# Appendix: Linear lateral doping, uniform surface field and the vertical limit under the drain

## 1. Model and conventions

An n-type film of thickness $t_s$ lies on an oxide of thickness $t_{ox}$, which lies on a grounded plate. The coordinate $x$ runs along the film from the source side, $x=0$, to the drain side, $x=L$. The coordinate $y$ runs downward from the top surface, $y=0$, through the film bottom, $y=t_s$, to the plate, $y=t_s+t_{ox}$. The potential is $\varphi$, the field is $\mathbf E=-\nabla\varphi$, and $q>0$ is the elementary charge.

The premises are:

- The film is fully depleted, so its charge density is $qN(x)$, with $N$ the donor density.
- The oxide and its interface with the film carry no charge.
- The normal field vanishes at the top surface: $\partial\varphi/\partial y=0$ at $y=0$.
- The source side is at zero potential, and the surface at the drain side is at $V>0$. Built-in potentials are set to zero.
- At $x=L$ the potential below the surface follows the depth profile derived below.

The voltage $V$ is the design voltage: the doping is laid out for it, and the fields are evaluated at that bias. The limit $V_{max}$ is the largest $V$ for which $|\mathbf E|$ nowhere exceeds $E_c$ in the film or $E_i$ in the oxide.

The setting is a model of a 4H-SiC-on-oxide lateral device with $L=$ 10 µm, $t_s=$ 1 µm and $t_{ox}=$ 2 µm. Its assumed parameters are isotropic relative permittivities of 10 for the film and 4 for the oxide, and field limits $E_c=$ 250 V/µm and $E_i=$ 800 V/µm. The numerical results belong to this model. The absolute permittivities are $\varepsilon_s$ and $\varepsilon_{ox}$, and $r=\varepsilon_s/\varepsilon_{ox}$.

## 2. The doping law

With the surface potential $\varphi_s(x)=\varphi(x,0)$, a parabolic depth profile that obeys the top condition is

$$\varphi(x,y)=\varphi_s(x)+b(x)\,y^2 .$$

The potential in the oxide is taken as linear in $y$. Continuity of the normal displacement at $y=t_s$ then requires

$$2\varepsilon_s b\,t_s=-\varepsilon_{ox}\,\frac{\varphi_s+b\,t_s^2}{t_{ox}} .$$

Solving for $b$ gives

$$b=-\frac{\varphi_s}{2\lambda^2},\qquad \lambda^2=\frac{t_s^2}{2}+r\,t_s t_{ox}.$$

Poisson's equation, evaluated at $y=0$, becomes the quasi-two-dimensional equation

$$\frac{d^2\varphi_s}{dx^2}-\frac{\varphi_s}{\lambda^2}=-\frac{qN(x)}{\varepsilon_s}.$$

A uniform surface field means $\varphi_s=Vx/L$. Its second derivative vanishes, which leaves

$$N(x)=\frac{\varepsilon_s V}{q\lambda^2L}\,x .$$

Conversely, this doping and the end values $0$ and $V$ fix $\varphi_s=Vx/L$. The difference $u$ between two solutions obeys $u''=u/\lambda^2$ with $u(0)=u(L)=0$, and therefore vanishes. For the model, $\lambda=$ 2.35 µm.

## 3. An attempt that is wrong

**The following argument is wrong. It contains one faulty line and reaches a wrong voltage limit.**

> **(W1)** The linear doping gives $\varphi_s=Vx/L$, so the magnitude of the surface field is $V/L$ at every $x$.
>
> **(W2)** Since the surface field has no peak, the device reaches its limit when this field reaches the critical field of the film: $V/L=E_c$.
>
> **(W3)** Hence $V_{max}=E_cL=$ 2500 V.
>
> **(W4)** The doping at the drain side follows from the doping law with this voltage: $N(L)=\varepsilon_sV_{max}/(q\lambda^2)=$ 2.51 × 10¹⁷ cm⁻³.

## 4. The symptom

The answer in (W3) contains neither $t_s$ nor $t_{ox}$. Yet the surface at the drain side is at $V$, and the grounded plate lies a distance $t_s+t_{ox}$ below it. The whole voltage must also drop along this vertical path.

The vertical component of a field cannot exceed its magnitude. If both materials stay within their limits, the vertical path therefore supports at most

$$V\le E_ct_s+E_it_{ox}.$$

For the model, the right-hand side is 1850 V. The claimed 2500 V is larger. At least one of the two layers must then exceed its field limit, whatever the doping. This contradicts the definition of $V_{max}$.

## 5. The faulty line

The faulty line is (W2). Line (W1) is correct, but it describes the field along the line $y=0$. Line (W2) treats the largest field on that line as the largest field in the device.

The top condition sets the vertical field to zero at $y=0$, which hides the vertical component from an inspection of the surface. Below the surface this component grows. At each depth the lateral field does not depend on $x$, so a vertical slice of the film has no net lateral flux. The flux from its donors leaves through the bottom, and Gauss's law gives

$$\varepsilon_sE_y(x,t_s)=qN(x)\,t_s .$$

The doping that makes the surface field uniform rises toward the drain, and the vertical field at the film bottom rises with it.

## 6. The mended derivation

**Step 1: the potential at every depth.** Inserting $\varphi_s=Vx/L$ into the parabolic profile gives, in the film,

$$\varphi(x,y)=\frac{Vx}{L}\left(1-\frac{y^2}{2\lambda^2}\right).$$

Its second derivative in $x$ vanishes, and its second derivative in $y$ is $-Vx/(L\lambda^2)=-qN/\varepsilon_s$. It therefore satisfies Poisson's equation throughout the film, not merely at $y=0$. The oxide potential,

$$\varphi_{ox}(x,y)=\frac{Vx}{L}\,\frac{r\,t_st_{ox}}{\lambda^2}\,\frac{t_s+t_{ox}-y}{t_{ox}},$$

is linear in each coordinate and satisfies Laplace's equation. It vanishes at the plate and matches the film potential at $y=t_s$, because $1-t_s^2/(2\lambda^2)=r\,t_st_{ox}/\lambda^2$.

**Step 2: the field in the film.** Differentiation gives

$$E_x=-\frac VL\left(1-\frac{y^2}{2\lambda^2}\right),\qquad E_y=\frac{V\,x\,y}{L\lambda^2}.$$

**Step 3: the place of the largest film field.** At fixed $y$, $|\mathbf E|^2$ does not decrease with $x$, so a maximum lies at $x=L$. There, with $s=y^2$,

$$|\mathbf E|^2=\frac{V^2}{L^2}\left[\left(1-\frac{s}{2\lambda^2}\right)^2+\frac{L^2s}{\lambda^4}\right].$$

The bracket is a quadratic in $s$ with a positive leading coefficient. Its maximum on $0\le s\le t_s^2$ therefore lies at an end of the interval: the surface or the film bottom. The difference between the two ends is

$$|\mathbf E(L,t_s)|^2-|\mathbf E(L,0)|^2=\frac{V^2t_s^2}{L^2\lambda^4}\left(L^2+\frac{t_s^2}{4}-\lambda^2\right).$$

The film bottom under the drain carries the larger field when $\lambda^2<L^2+t_s^2/4$. The model satisfies this condition: $\lambda^2=$ 5.50 µm², while the right-hand side is 100 µm².

**Step 4: the film limit.** At the bottom corner, the identity from Step 1 gives

$$|\mathbf E(L,t_s)|=\kappa\,\frac VL,\qquad \kappa=\frac{t_s}{\lambda^2}\sqrt{L^2+r^2t_{ox}^2}.$$

Setting this field equal to $E_c$ gives, for $\kappa>1$,

$$V_{film}=\frac{E_cL}{\kappa}=\frac{E_cL\lambda^2}{t_s\sqrt{L^2+r^2t_{ox}^2}} .$$

When $\kappa\le1$, the surface governs the film and $V_{film}=E_cL$.

**Step 5: the oxide limit.** In the oxide, the vertical field grows with $x$ and does not depend on $y$. The magnitude of the lateral field is largest at the film interface and does not depend on $x$. The largest oxide field therefore lies at $x=L$, $y=t_s$:

$$|\mathbf E_{ox}|_{max}=\frac{r\,t_sV}{\lambda^2}\sqrt{1+\frac{t_{ox}^2}{L^2}} .$$

Setting it equal to $E_i$ gives

$$V_{ox}=\frac{E_i\lambda^2}{r\,t_s\sqrt{1+t_{ox}^2/L^2}} .$$

**Step 6: the device limit.** Both layers must stay within their limits, so

$$V_{max}=\min(V_{film},V_{ox}).$$

For the model, $V_{film}=$ 1230 V and $V_{ox}=$ 1730 V. The film fails first, at its bottom under the drain, and $V_{max}=$ 1230 V.

## 7. Size of the error

The wrong attempt overstates the limit by the factor $\kappa=$ 2.03. Since the doping is proportional to the design voltage, it overstates the doping gradient by the same factor. The two designs compare as follows.

| Quantity at the respective design voltage | Wrong attempt | Mended design |
|---|---:|---:|
| Design voltage (V) | 2500 | 1230 |
| Surface field (V/µm) | 250 | 123 |
| Film field at the bottom under the drain (V/µm) | 508 | 250 |
| Largest oxide field (V/µm) | 1160 | 570 |
| Donor density at the drain side (cm⁻³) | 2.51 × 10¹⁷ | 1.24 × 10¹⁷ |

In the wrong design, the film and the oxide both exceed their assumed limits. In the mended design, the film bottom is at its limit and the oxide is below its own. The surface field remains uniform, at a value below $E_c$.

Two consequences follow for the layout.

**A longer drift region has a bounded return.** At fixed $t_s$ and $t_{ox}$, the formula for $E_cL/\kappa$ rises with $L$ toward

$$\lim_{L\to\infty}\frac{E_cL}{\kappa}=\frac{E_c\lambda^2}{t_s}=E_c\left(\frac{t_s}{2}+r\,t_{ox}\right).$$

For the model this bound is 1375 V. It lies below the 2500 V claimed for the original length, so no lengthening of the drift region can reach that claim with these layers.

The plot below shows the film limit, the oxide limit and the surface estimate $E_cL$ against $L$, with $t_s=$ 1 µm, $t_{ox}=$ 2 µm and the model's permittivities and field limits held fixed. The film limit follows the surface estimate only for short drift regions, then bends away from it and levels off toward the bound. Over the plotted range it stays below the oxide limit, so the film sets $V_{max}$.

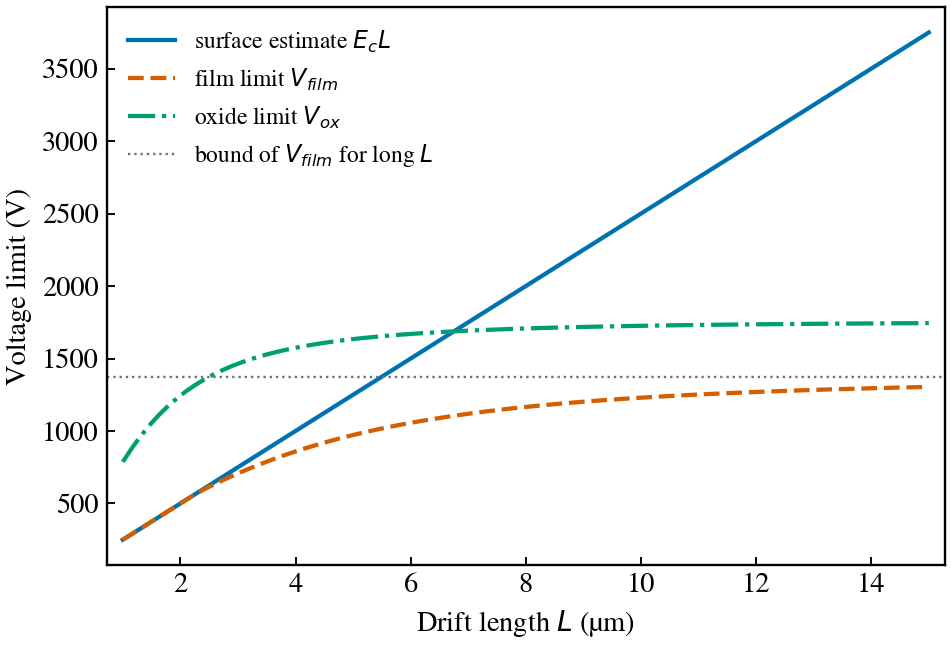

**With the film thickness and drift length of the model held fixed, the surface estimate requires a thicker oxide.** The film limit equals $E_cL$ when $\lambda^2\ge L^2+t_s^2/4$. For $L>t_s/2$ this is the condition

$$t_{ox}\ge\frac{L^2-t_s^2/4}{r\,t_s}.$$

For the model's $t_s$ and $L$, the smallest such oxide thickness is 39.9 µm, which exceeds the 2 µm of the model. At that thickness and at $V=E_cL$, the largest oxide field is 256 V/µm, which is below $E_i$. The limit $V_{max}=E_cL$ then holds for the whole device, with the doping law evaluated for the new $\lambda$.